# The McConnell relation from σ–π spin polarisation

## 1. Premises and conventions

Spins are in units of $\hbar$. The factors $g_e$ and $g_p$ are positive. Splitting constants are in field units, with 1 G = $10^{-4}$ T. Spin densities and spin populations mean up minus down, in the state with $M=+\tfrac12$.

- **P1. Orbitals.** The radical is planar and has total spin $\tfrac12$. Each C–H unit has three real orthonormal orbitals: the carbon π orbital $p$, the carbon σ hybrid $h$ pointing at the proton, and the hydrogen orbital $s$.
- **P2. Amplitudes at the proton.** The orbital $p$ is odd under reflection in the molecular plane, so it vanishes at the proton position $\mathbf R_H$. The hybrid $h$ and the orbitals of other units are taken to vanish there too. The orbital $s$ has the hydrogen 1s density, $s(\mathbf R_H)^2=1/(\pi a_0^3)$, with $a_0$ the Bohr radius.
- **P3. Bond.** The orbitals $h$ and $s$ hold one electron each. Their binding is represented by an effective exchange coupling that puts the bond singlet an energy $\Delta E>0$ below the bond triplet.
- **P4. σ–π exchange.** The orbital $p$ couples to $h$ and $s$ through exchange integrals $J_h$ and $J_s$, with $J_s<J_h\ll\Delta E$.
- **P5. Transferability.** Each bond exchanges with the π orbital of its own carbon and with no other orbital. The parameters $J_h$, $J_s$ and $\Delta E$ are the same for all bonds and for either charge of the radical.

The exchange integral for the hybrid is

$$J_h=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{p(\mathbf r)h(\mathbf r)\,p(\mathbf r')h(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' ,$$

and $J_s$ has $s$ in place of $h$. Each is twice the electrostatic self-energy of a real charge distribution, hence positive. Define

$$J_\pm=J_h\pm J_s ,$$

both positive by P4.

## 2. Contact coupling

The Fermi contact interaction of the electrons $k$ with a point proton of spin $\mathbf I$ is

$$H_c=\frac{2\mu_0}{3}\,g_e\mu_B\,g_p\mu_N\sum_k\delta(\mathbf r_k-\mathbf R_H)\,\mathbf S_k\cdot\mathbf I .$$

The sum $\sum_k\delta(\mathbf r_k-\mathbf R_H)\mathbf S_k$ is a vector in spin space. By the Wigner–Eckart theorem it is proportional to the total spin $\mathbf S$ within a doublet. Its $z$ component at $M=+\tfrac12$ fixes the factor as the spin density

$$\varrho(\mathbf R_H)=\Big\langle\sum_k\delta(\mathbf r_k-\mathbf R_H)\,2S_{kz}\Big\rangle .$$

To first order in $H_c$, therefore,

$$H_c=g_e\mu_B\,a\,\mathbf S\cdot\mathbf I,\qquad a=\frac{2\mu_0}{3}\,g_p\mu_N\,\varrho(\mathbf R_H). \tag{1}$$

By P2, $\varrho(\mathbf R_H)=\rho_s/(\pi a_0^3)$, where $\rho_s=\langle 2S_{sz}\rangle$ is the spin population of $s$. Thus

$$a=a_{1s}\,\rho_s,\qquad a_{1s}=\frac{2\mu_0\,g_p\mu_N}{3\pi a_0^3}. \tag{2}$$

Here $a_{1s}$ is the splitting for one full unpaired electron in $s$. A bond in a pure singlet has $\rho_s=0$, so a nonzero splitting requires an admixture of the bond triplet.

## 3. The three-electron fragment

### Hamiltonian

Put one electron in each of $p$, $h$, $s$. The eight Slater determinants are labelled by their spins, in the order $p,h,s$. Slater's rules for orthonormal orbitals give:

- a diagonal element equal to a common constant, minus the exchange integral of each pair with parallel spins;
- an off-diagonal element equal to minus the exchange integral of a pair, between determinants that differ by interchange of the opposite spins of that pair.

Both rules are reproduced by a term $-J_{ij}P_{ij}$ for each pair, where

$$P_{ij}=\tfrac12+2\,\mathbf S_i\cdot\mathbf S_j$$

interchanges the two spins. It has eigenvalue $+1$ on a triplet and $-1$ on a singlet. By P3 the bond term is replaced by $+\tfrac12\Delta E\,P_{hs}$. Dropping the constant,

$$H=\tfrac12\Delta E\,P_{hs}-J_hP_{ph}-J_sP_{ps}. \tag{3}$$

### Spin states

Three spins $\tfrac12$ give one quartet and two doublets. The space with $M=+\tfrac12$ is spanned by

$$u=|{\downarrow\uparrow\uparrow}\rangle,\qquad v=|{\uparrow\downarrow\uparrow}\rangle,\qquad w=|{\uparrow\uparrow\downarrow}\rangle .$$

The quartet component is the symmetric combination $|q\rangle=(u+v+w)/\sqrt3$. The two states orthogonal to it are doublets:

$$|1\rangle=\frac{w-v}{\sqrt2},\qquad |2\rangle=\frac{2u-v-w}{\sqrt6}. \tag{4}$$

State $|1\rangle$ is the perfect-pairing state: a bond singlet times a π electron with spin up. State $|2\rangle$ is symmetric in $h$ and $s$: a bond triplet coupled with the π spin to total spin $\tfrac12$.

### Matrix elements

$P_{hs}$ swaps $v$ and $w$, so $P_{hs}|1\rangle=-|1\rangle$ and $P_{hs}|2\rangle=|2\rangle$.

$P_{ph}$ swaps $u$ and $v$:

$$P_{ph}|1\rangle=\frac{w-u}{\sqrt2}=\tfrac12|1\rangle-\tfrac{\sqrt3}{2}|2\rangle,\qquad P_{ph}|2\rangle=\frac{2v-u-w}{\sqrt6}=-\tfrac{\sqrt3}{2}|1\rangle-\tfrac12|2\rangle .$$

$P_{ps}$ swaps $u$ and $w$:

$$P_{ps}|1\rangle=\frac{u-v}{\sqrt2}=\tfrac12|1\rangle+\tfrac{\sqrt3}{2}|2\rangle,\qquad P_{ps}|2\rangle=\frac{2w-v-u}{\sqrt6}=\tfrac{\sqrt3}{2}|1\rangle-\tfrac12|2\rangle .$$

Insert these in (3). In the basis $|1\rangle,|2\rangle$,

$$H=\frac12\begin{pmatrix}-D&\sqrt3\,J_-\\ \sqrt3\,J_-&D\end{pmatrix},\qquad D=\Delta E+J_+ . \tag{5}$$

The doublets are mixed by the difference $J_-$ of the exchange integrals. Equal exchange with both ends of the bond would leave the pairing intact.

### Ground state

The eigenvalues of (5) are $\pm W/2$, with $W=\sqrt{D^2+3J_-^2}$. The lower one belongs to

$$|\Psi\rangle=\cos\theta\,|1\rangle-\sin\theta\,|2\rangle,\qquad \cos2\theta=\frac DW,\quad \sin2\theta=\frac{\sqrt3\,J_-}{W}. \tag{6}$$

Every $P_{ij}$ equals $+1$ on the quartet, whose energy is therefore $\tfrac12\Delta E-J_+$. Since $W\ge D$, the quartet lies at least $\Delta E-\tfrac12J_+$ above $|\Psi\rangle$. This is positive by P4, so $|\Psi\rangle$ is the ground state.

## 4. Spin populations of the fragment

The operator $2S_{sz}$ reverses the sign of $w$ and leaves $u$ and $v$ unchanged. Likewise $2S_{hz}$ reverses $v$, and $2S_{pz}$ reverses $u$. With (4):

| Operator $O$ | $\langle1\vert O\vert1\rangle$ | $\langle1\vert O\vert2\rangle$ | $\langle2\vert O\vert2\rangle$ |
|---|---|---|---|
| $2S_{pz}$ | $1$ | $0$ | $-1/3$ |
| $2S_{hz}$ | $0$ | $-1/\sqrt3$ | $2/3$ |
| $2S_{sz}$ | $0$ | $1/\sqrt3$ | $2/3$ |

In the state (6),

$$\rho_s=-\frac{2}{\sqrt3}\sin\theta\cos\theta+\frac23\sin^2\theta=-\frac{\sin2\theta}{\sqrt3}+\frac{1-\cos2\theta}{3}.$$

Substitute for $\theta$, and treat the other two rows in the same way:

$$\rho_s=-\frac{J_-}{W}+\frac13\Big(1-\frac DW\Big),\qquad \rho_h=\frac{J_-}{W}+\frac13\Big(1-\frac DW\Big),\qquad \rho_p=\frac13\Big(1+\frac{2D}{W}\Big). \tag{7}$$

The three populations sum to 1.

Expand in $J_\pm/\Delta E$. Through second order, $J_-/W=J_-/\Delta E-J_-J_+/\Delta E^2$ and $1-D/W=3J_-^2/(2\Delta E^2)$. Hence

$$\rho_s=-\frac{J_-}{\Delta E}+\frac{J_-J_++\tfrac12J_-^2}{\Delta E^2}+\dots \tag{8}$$

To first order, $\rho_p=1$ and $\rho_h=-\rho_s=J_-/\Delta E$. The bond is polarised without acquiring net spin. Spin parallel to the π spin collects in the hybrid, which has the larger exchange integral, and an equal antiparallel spin is left on hydrogen.

The first-order term comes from the cross element between the two doublets. It is linear in the mixing amplitude, whereas the weight $\sin^2\theta$ of the second doublet is of second order.

## 5. Delocalised π spin

Now let the π electrons move over carbons $i$. Orbital $p_i$ has occupation $n_i$ and spin $\mathbf S_{p_i}$. Its exchange with the electron in $h_i$ is

$$-J_h\big(\tfrac12n_i+2\,\mathbf S_{p_i}\cdot\mathbf S_{h_i}\big).$$

This gives zero for an empty orbital, $-J_hP_{ph}$ for one electron, and $-J_h$ for a pair, which contains one electron parallel to that in $h_i$. The term for $s_i$ has the same form.

Absorb the spin-free parts in the π Hamiltonian $H_\pi$. The unperturbed Hamiltonian is $H_\pi$ plus the bond terms $\tfrac12\Delta E\,P_{h_is_i}$. By P5 the perturbation is a sum over the C–H units:

$$V=-\sum_i\mathbf S_{p_i}\cdot\big[J_+(\mathbf S_{h_i}+\mathbf S_{s_i})+J_-(\mathbf S_{h_i}-\mathbf S_{s_i})\big]. \tag{9}$$

The unperturbed state $|0\rangle$ is a ground doublet $|\Phi\rangle$ of $H_\pi$, with $M=+\tfrac12$, times a singlet in every bond. Define the π spin populations

$$\rho_i=\langle\Phi|2S_{p_iz}|\Phi\rangle,\qquad \sum_i\rho_i=2M=1 .$$

**Step 1: action on a bond.** Write $|\mathrm S\rangle=(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$ and $|\mathrm T_0\rangle=(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$, in the order $h,s$. Then

$$(\mathbf S_h+\mathbf S_s)|\mathrm S\rangle=0,\qquad (S_{hz}-S_{sz})|\mathrm S\rangle=|\mathrm T_0\rangle,\qquad 2S_{sz}|\mathrm S\rangle=-|\mathrm T_0\rangle . \tag{10}$$

The $x$ and $y$ components of $\mathbf S_h-\mathbf S_s$ take the singlet to the triplet states with projection $\pm1$. Thus $V$ has no elements between states in which all bonds are singlets. The following steps therefore apply also to each state of an orbitally degenerate π level.

**Step 2: the contributing state.** Let $|0'\rangle$ be the first-order correction to $|0\rangle$. The zeroth-order population of $s_i$ vanishes, so to first order

$$\rho_{s_i}=2\,\mathrm{Re}\,\langle0|2S_{s_iz}|0'\rangle=-2\,\mathrm{Re}\,\langle t_i|0'\rangle .$$

Here $|t_i\rangle$ is $|0\rangle$ with bond $i$ changed to $|\mathrm T_0\rangle$, by (10). Its π factor is still $|\Phi\rangle$, because $S_{s_iz}$ does not act on π electrons. Its excitation energy is therefore $\Delta E$.

**Step 3: its amplitude.** From (9) and (10),

$$\langle t_i|V|0\rangle=-J_-\langle\Phi|S_{p_iz}|\Phi\rangle=-\tfrac12J_-\rho_i .$$

First-order perturbation theory gives

$$\langle t_i|0'\rangle=-\frac{\langle t_i|V|0\rangle}{\Delta E}=\frac{J_-\rho_i}{2\Delta E}.$$

**Step 4: the splitting.** Steps 2 and 3 give $\rho_{s_i}=-J_-\rho_i/\Delta E$. Insert this in (2):

$$\boxed{a_i=Q\,\rho_i,\qquad Q=-a_{1s}\,\frac{J_h-J_s}{\Delta E}<0} \tag{11}$$

This is the McConnell relation. It holds under P1–P5, to first order in $J_\pm/\Delta E$. For $\rho_i=1$ it reproduces the leading term of (8). If every carbon carries one proton, the splittings obey the sum rule $\sum_i a_i=Q$.

## 6. Hückel populations

Take the Hückel matrix $\alpha\mathbb 1+\beta A$, with equal site energies $\alpha$, resonance integral $\beta<0$ and no overlap. The entry $A_{ij}$ is 1 for bonded carbons and 0 otherwise.

Let $|\Phi\rangle$ be a single determinant with one singly occupied orbital $\sum_i c_ip_i$. Doubly occupied orbitals contribute equal up and down populations, so

$$\rho_i=|c_i|^2,\qquad a_i=Q\,|c_i|^2 . \tag{12}$$

A degenerate level needs one more premise.

- **P6. Averaging.** The states of the level are equally populated. They interconvert, without spin flips, at a rate large compared with $g_e\mu_B|Q|/\hbar$. The spectrum then shows the mean of their splittings.

### Cyclic radicals $(\mathrm{CH})_n$

Number the carbons $j=0,\dots,n-1$. The eigenvalue equation $\alpha c_j+\beta(c_{j-1}+c_{j+1})=\varepsilon c_j$, with $c_{j+n}=c_j$, is solved by

$$c_j=\frac{e^{2\pi\mathrm ikj/n}}{\sqrt n},\qquad \varepsilon_k=\alpha+2\beta\cos\frac{2\pi k}{n},$$

with $k$ an integer modulo $n$. The levels $k=0$ and, for even $n$, $k=n/2$ are nondegenerate and have $\rho_j=1/n$.

The other levels form pairs $\pm k$. Their real combinations have populations

$$\frac2n\cos^2\frac{2\pi kj}{n},\qquad \frac2n\sin^2\frac{2\pi kj}{n}. \tag{13}$$

With one or three electrons in the pair, either orbital can be the singly occupied one. By P6 the two distributions are averaged, which again gives $1/n$. In both cases

$$a=\frac Qn . \tag{14}$$

### Alternant ions

In an alternant the carbons fall into two classes, and every bond joins carbons of different classes. Assume an even number $N$ of carbons and no level at $\alpha$.

Let $\Gamma$ be diagonal, with $+1$ on one class and $-1$ on the other. Each nonzero $A_{ij}$ connects opposite signs, so $\Gamma A\Gamma=-A$. Consequently

$$Ac=xc\quad\Longrightarrow\quad A(\Gamma c)=-x\,(\Gamma c).$$

The levels come in pairs $\alpha\pm\beta x$, and the neutral molecule fills the $N/2$ orbitals below $\alpha$. Its highest filled orbital $c$ and lowest empty orbital $\Gamma c$ are partners.

The cation has its unpaired electron in $c$, the anion in $\Gamma c$. The coefficients differ at most in sign. With (12) and the common $Q$ of P5,

$$a_i(\text{cation})=a_i(\text{anion}). \tag{15}$$

If these levels are degenerate, $\Gamma$ maps one level onto the other, and (15) holds for the means of P6.

## 7. Line pattern

Assume fast isotropic tumbling, which averages the traceless dipolar hyperfine coupling to zero. Take $g=g_e$ and a field $B\gg|a_i|$. To first order in the $a_i$, the energies that depend on the electron spin are

$$g_e\mu_BM\Big(B+\sum_i a_im_i\Big),\qquad m_i=\pm\tfrac12 .$$

Transitions that change $M$ at fixed $m_i$, driven at angular frequency $\omega$, occur at

$$B=\frac{\hbar\omega}{g_e\mu_B}-\sum_i a_im_i . \tag{16}$$

For $n$ equal splittings there are $n+1$ lines, spaced by $|a|$. With equally populated nuclear states, the line with $r$ protons up has weight $\binom nr$. Reversing all $m_i$ shows that the pattern is independent of the sign of $a$. For a ring, (14) makes the distance between the outer lines $n|a|=|Q|$, whatever the ring size.

## 8. Illustration: a model benzene anion

Take $g_p$ = 5.586. Equation (2) gives $a_{1s}$ = 508 G.

Assume the round model parameters $J_h$ = 0.5 eV, $J_s$ = 0.05 eV and $\Delta E$ = 10 eV. The values computed from them belong to the model.

**Fragment.** To first order, $\rho_s$ = −0.0450, and (11) gives $Q$ = −22.8 G. The closed form (7) gives $\rho_s$ = −0.0416, smaller in magnitude by 7.5 %. The ring is treated with the first-order $Q$.

The plot below shows the fragment populations $\rho_h$ and $\rho_s$ against $J_h$, from the closed form (7) and to first order, with $J_s$ = 0.05 eV and $\Delta E$ = 10 eV held fixed. Both tend to zero as $J_h$ approaches $J_s$, and to first order they are equal and opposite. As $J_h$ grows, the closed-form populations fall increasingly below the first-order ones in magnitude, more so on hydrogen than in the hybrid.

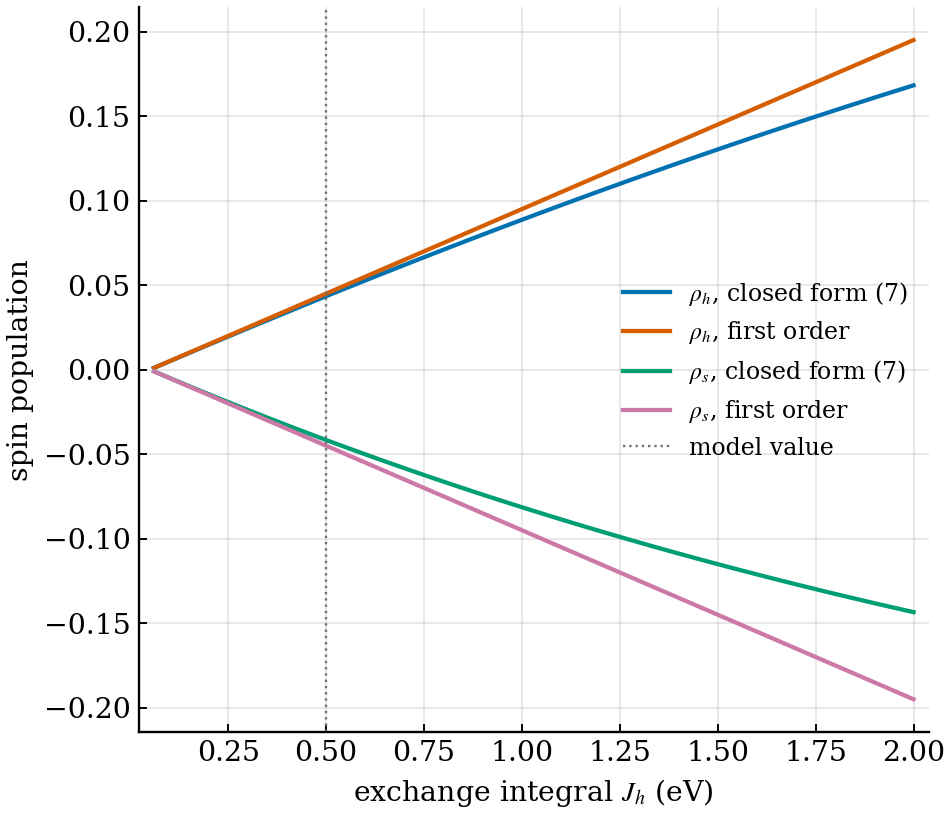

**Ring.** The anion has $n=6$ and seven π electrons. Six fill $k=0,\pm1$. The seventh enters the pair $k=\pm2$, at energy $\alpha-\beta$. Equations (12) and (13) give:

| Singly occupied orbital | $\rho_j$ at $j=0,3$ | $\rho_j$ at $j=1,2,4,5$ | $a_j$ at $j=0,3$ (G) | $a_j$ at $j=1,2,4,5$ (G) |
|---|---|---|---|---|
| cosine | 1/3 | 1/12 | −7.62 | −1.90 |
| sine | 0 | 1/4 | 0 | −5.71 |
| mean (P6) | 1/6 | 1/6 | −3.81 | −3.81 |

**Spectrum.** Each hydrogen orbital carries a mean spin population of −0.00750, and

$a=Q/6$ = −3.81 G.

There are seven lines with weights 1 : 6 : 15 : 20 : 15 : 6 : 1, and the outer lines are 22.8 G apart. The six-membered ring is alternant, so by (15) the model cation has the same pattern.

Conversely, a supposed line spacing of 3.75 G would correspond to $|Q|=6|a|$ = 22.5 G and to $(J_h-J_s)/\Delta E$ = 0.0443. The spacing fixes the magnitude of $Q$, and its negative sign follows from $J_h>J_s$.